# Mask life before facets reach the mask foot

## The question and the answer I derive

A vertical-walled mask of height $H$ stands on a film and is bombarded by a vertical ion beam. Tilted mask surface can sputter faster than flat mask surface, so the top corner turns into a facet that works its way down the wall. I want the film depth reached at the moment the facet arrives at the mask foot, because from then on the mask edge retreats. With $Y(a)$ the yield at incidence angle $a$ and $S$ the selectivity on flat mask, I shall find

$$D_f = S\,H\,\frac{Y(0)}{\max_a Y(a)} .$$

## Premises and conventions

1. The mask edge is long and straight, so I work in a cross-section. Height $z$ is measured upward from the original mask–film interface. The distance $s\ge 0$ is measured from the wall into the mask. At $t=0$ the mask fills $s\ge 0$, $0\le z\le H$, and film etching starts at the same time.
2. The ions arrive vertically. Their flux $J$, counted per unit area perpendicular to the beam, is uniform and constant.
3. The angle $a$ lies between the surface normal and the beam: $a=0$ on the flat top and $a=\pi/2$ on the wall. Each ion removes $Y(a)$ formula units of mask, including any chemical assistance from the plasma. $Y$ depends on $a$ alone, is continuous and bounded, has a finite slope at $a=0$, and reaches its maximum at an angle $a^*<\pi/2$. If several angles share the maximum, $a^*$ is the smallest of them.
4. The mask has $n$ formula units per unit volume. There is no redeposition, no etching by reflected ions and no removal without ions.
5. The open film floor etches at a constant rate, equal to $S$ times the rate at which flat mask recedes. This defines $S$.
6. A sharp corner is the limit of a rounded one. Rounding exposes every slope between those of the two adjoining faces.

## Step 1: how fast a tilted surface falls

A surface element at angle $a$ receives $J\cos a$ ions per unit of its own area. Its speed along the normal is therefore

$$v_n(a)=\frac{J}{n}\,Y(a)\cos a .$$

I follow the surface at fixed $s$. A plane displaced by $v_n\,dt$ along its normal drops by $v_n\,dt/\cos a$ along the vertical. The cosine cancels:

$$V=\frac{v_n}{\cos a}=\frac{J}{n}\,Y(a).$$

So the vertical fall speed is proportional to the yield itself, whereas the normal speed carries the extra factor $\cos a$. It is the maximum of $Y$, and not that of $Y\cos a$, that will matter.

I write $m=\tan a$ for the slope and $V(m)$ for the fall speed as a function of it. I also write

$$V_0=\frac{J}{n}Y(0),\qquad V^*=\frac{J}{n}\max_a Y(a),\qquad m^*=\tan a^* .$$

On the wall, $v_n\to 0$ as $a\to\pi/2$, because $Y$ is bounded. The wall stays at $s=0$ and is shortened from above.

## Step 2: planes that bound the mask

Through the initial top corner $(s,z)=(0,H)$ I draw a line of slope $m\ge 0$, namely $z=H+ms$. The whole initial mask lies below it, since $z\le H\le H+ms$.

Now I let the half-plane below this line erode under the same beam. Its surface keeps its slope and falls at $V(m)$, so at time $t$ it is

$$z=H+ms-V(m)\,t .$$

The mask stays inside this half-plane. For the mask to cross the line, it would first have to touch it. At a first contact the two surfaces have the same slope, with corners understood as rounded, and hence the same speed. The local erosion law thus preserves inclusion.

This holds for every slope, so the height $h(s,t)$ of the mask surface obeys

$$h(s,t)\le \min_{m\ge 0}\bigl[H+ms-V(m)\,t\bigr].$$

For $s>0$ the minimum exists, because $V$ is bounded while $ms$ grows without limit.

## Step 3: the bound is the profile

I check that the right-hand side is itself an eroding surface. Let $\hat m$ be the minimising slope at $(s,t)$.

**Smooth parts.** Where $\hat m$ is unique, the derivative of the minimum is the derivative of the bracket at fixed $m=\hat m$:

$$\frac{\partial h}{\partial s}=\hat m,\qquad \frac{\partial h}{\partial t}=-V(\hat m).$$

The surface has slope $\hat m$ and falls at the speed belonging to that slope, as Step 1 demands.

**Kinks in the surface.** Suppose that two slopes $m_1<m_2$ both minimise at a point $(s_k,z_k)$. The minimisers depend on $s/t$ alone, so this kink moves along a ray $s_k/t=\text{constant}$ with the same two slopes. Take an intermediate slope $m=\lambda m_1+(1-\lambda)m_2$ with $0<\lambda<1$, and set $\bar V=\lambda V(m_1)+(1-\lambda)V(m_2)$. Averaging the two expressions for $z_k$ gives

$$z_k=H+ms_k-\bar V t .$$

A line of slope $m$ that rides on the kink therefore falls at $\bar V$. Since $z_k$ is the minimum over all slopes, $z_k\le H+ms_k-V(m)t$, and hence $V(m)\le\bar V$. A rounded piece with slope $m$ falls no faster than the kink does, so it cannot cut the kink away.

**The junction with the wall.** For every $s>0$,

$$H-V^*t\;\le\; h(s,t)\;\le\; H+m^*s-V^*t .$$

The left inequality uses $ms\ge0$ and $V(m)\le V^*$. The right one inserts the particular slope $m^*$. Letting $s\to0$ gives

$$h(0^+,t)=H-V^*t .$$

A line through this junction with a slope steeper than $m^*$ would have to fall at $V^*$ to keep up. It falls at $V(m)\le V^*$, so it does not cut the junction either.

The minimum is thus a solution that starts from the given mask. Two solutions with the same start contain each other, by the inclusion argument of Step 2, so they coincide:

$$h(s,t)=\min_{m\ge0}\bigl[H+ms-V(m)\,t\bigr].$$

While part of the wall remains, a stationary vertical face separates this profile from the foot. The film below does not enter the profile.

## Step 4: the shape of the facet

I need two features of the profile.

**It steepens towards the wall.** Let $\hat m_1,\hat m_2$ minimise at $s_1<s_2$. Each does at least as well at its own position as the other:

$$\hat m_1s_1-V(\hat m_1)t\le \hat m_2s_1-V(\hat m_2)t,$$
$$\hat m_2s_2-V(\hat m_2)t\le \hat m_1s_2-V(\hat m_1)t .$$

Adding these gives $(\hat m_1-\hat m_2)(s_1-s_2)\le0$, so $\hat m_1\ge\hat m_2$. Comparing $\hat m$ with $m^*$ in the same way gives

$$0\le V^*-V(\hat m)\le (m^*-\hat m)\,\frac{s}{t}.$$

Hence $\hat m\le m^*$, and $V(\hat m)\to V^*$ as $s\to0$. Because $m^*$ is the smallest slope with the maximum yield, $\hat m\to m^*$ at the wall.

**It has a finite width.** The original flat top, now at $H-V_0t$, survives where no tilted plane lies below it. That means $ms\ge[V(m)-V_0]t$ for all $m>0$, or $s\ge w(t)$ with

$$w(t)=t\,\max_{m>0}\frac{V(m)-V_0}{m}$$

when $V^*>V_0$. If the maximising slope $m_k$ is unique, the facet meets the flat top at the angle $\arctan m_k$.

A mask line of width $L$ has a second wall, which adds the planes $z=H+m(L-s)-V(m)t$. At $s=0$ these lie at or above $H-V^*t$, so they do not hasten the arrival at the foot. A flat strip remains in the middle as long as $L>2w(t)$.

## Step 5: arrival at the foot

The lower end of the facet is at $z=H-V^*t$. It reaches the foot, $z=0$, at

$$t_f=\frac{H}{V^*} .$$

By then the flat top has lost

$$V_0t_f=H\,\frac{V_0}{V^*}=H\,\frac{Y(0)}{\max_a Y(a)} .$$

The factor $J/n$ has cancelled, so the lost fraction depends on the shape of the yield curve alone. The thickness of flat mask still standing is $H[1-Y(0)/\max Y]$.

The film floor has meanwhile fallen at $SV_0$:

$$\boxed{D_f=SV_0t_f=S\,H\,\frac{Y(0)}{\max_a Y(a)}}$$

If flat incidence already gives the maximum yield, the ratio is 1 and $D_f=SH$: the mask is used to its full height.

## Step 6: edge loss starts here, neither earlier nor later

For $t<t_f$, the lower bound of Step 3 gives $h\ge H-V^*t>0$ for every $s>0$. The mask covers the film right up to its original edge.

For $t>t_f$ I add the premise that newly exposed film falls at least as fast as the adjoining mask, so that the mask edge stays open to the beam. The half-plane of slope $m^*$ still contains the mask. Its surface lies below $z=0$ for

$$s<\frac{V^*(t-t_f)}{m^*},$$

so the mask is gone there. In terms of the film depth $D=SV_0t$, the edge retreat $d$ satisfies

$$d\;\ge\;\frac{D-D_f}{S\tan a^*}\,\frac{\max Y}{Y(0)}\qquad (D>D_f).$$

This is positive as soon as $D$ exceeds $D_f$, which fixes the onset. To etch to a depth $D$ without edge loss, I need

$$H\ge \frac{D}{S}\,\frac{\max_a Y(a)}{Y(0)} .$$

## Step 7: a yield law for the illustration

I choose a model law with an exponent $f>0$ and a peak angle $a^*$. With $x=1/\cos a$ and $c=\cos a^*$,

$$\frac{Y(a)}{Y(0)}=x^{f}\,e^{-fc(x-1)} .$$

It equals 1 at $x=1$ and tends to zero as $x\to\infty$. The logarithmic derivative is

$$\frac{d}{dx}\ln\frac{Y}{Y(0)}=f\left(\frac1x-c\right),$$

positive for $x<1/c$ and negative for $x>1/c$. The maximum therefore lies at $\cos a=c$, and inserting $x=1/c$ gives

$$\frac{\max Y}{Y(0)}=c^{-f}e^{-f(1-c)},\qquad \frac{D_f}{SH}=c^{f}e^{f(1-c)} .$$

## Illustration: an oxide mask over GaN in a Cl₂/Ar plasma

I treat a model of a $\mathrm{SiO_2}$ mask on a GaN film. The mask height is 600 nm, the line width 800 nm and the intended film depth 2500 nm. The following are assumed parameters, so the results belong to the model:

- selectivity on flat mask, assumed: $S=$ 6
- recession rate of flat mask, assumed: $V_0=$ 0.5 nm/s
- yield exponent, assumed: $f=$ 1.8
- angle of maximum yield, assumed: $a^*=$ 65°

The yield law gives $\max Y/Y(0)=$ 1.67. The flat top has thus lost the fraction 0.600 of its height when the facet reaches the foot.

| Quantity | Value |
|---|---|
| Time of arrival at the foot, $t_f$ | 720 s |
| Flat mask lost by then | 360 nm |
| Flat mask still standing | 240 nm |
| Width of the facet, $w(t_f)$ | 138 nm |
| Facet angle at the flat top | 53.3° |
| Film depth at onset of edge loss, $D_f$ | 2160 nm |
| Film depth from flat-mask consumption, $SH$ | 3600 nm |

Twice the facet width is less than the line width, so a flat strip is still present at $t_f$.

The height $h$ of the mask surface is plotted against the distance $s$ from the wall, both in units of $H$, at four times up to $t_f$, with $f=$ 1.8 and $a^*=$ 65° held fixed. The facet widens as its lower end moves down the wall. When it reaches the foot, the flat top still stands at 0.400 of the initial height.

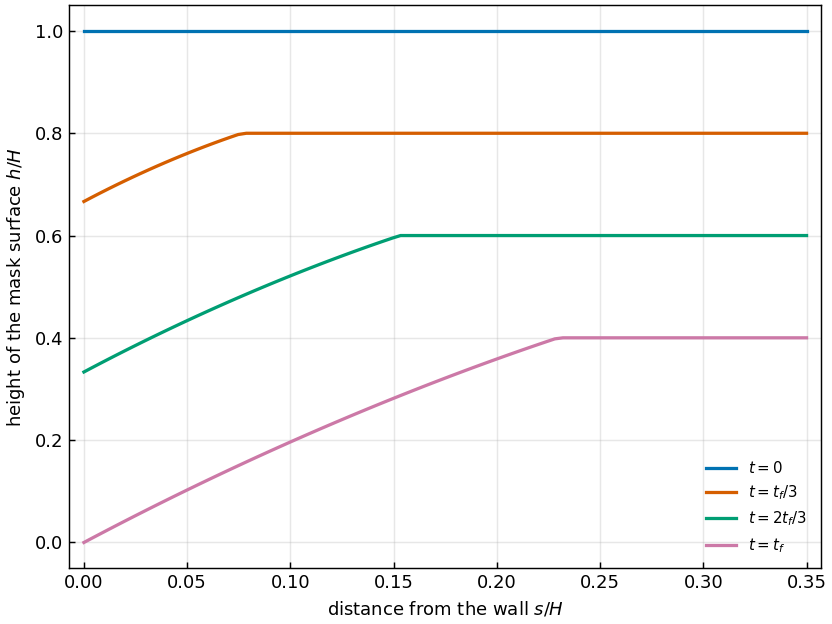

The intended depth lies between $D_f$ and $SH$. A budget based on flat-mask consumption would accept this mask, yet its edge retreats before the etch ends. By the bound of Step 6, each edge has moved by at least 44.1 nm at the intended depth. To reach that depth with the edge in place, the model mask must be at least 695 nm high.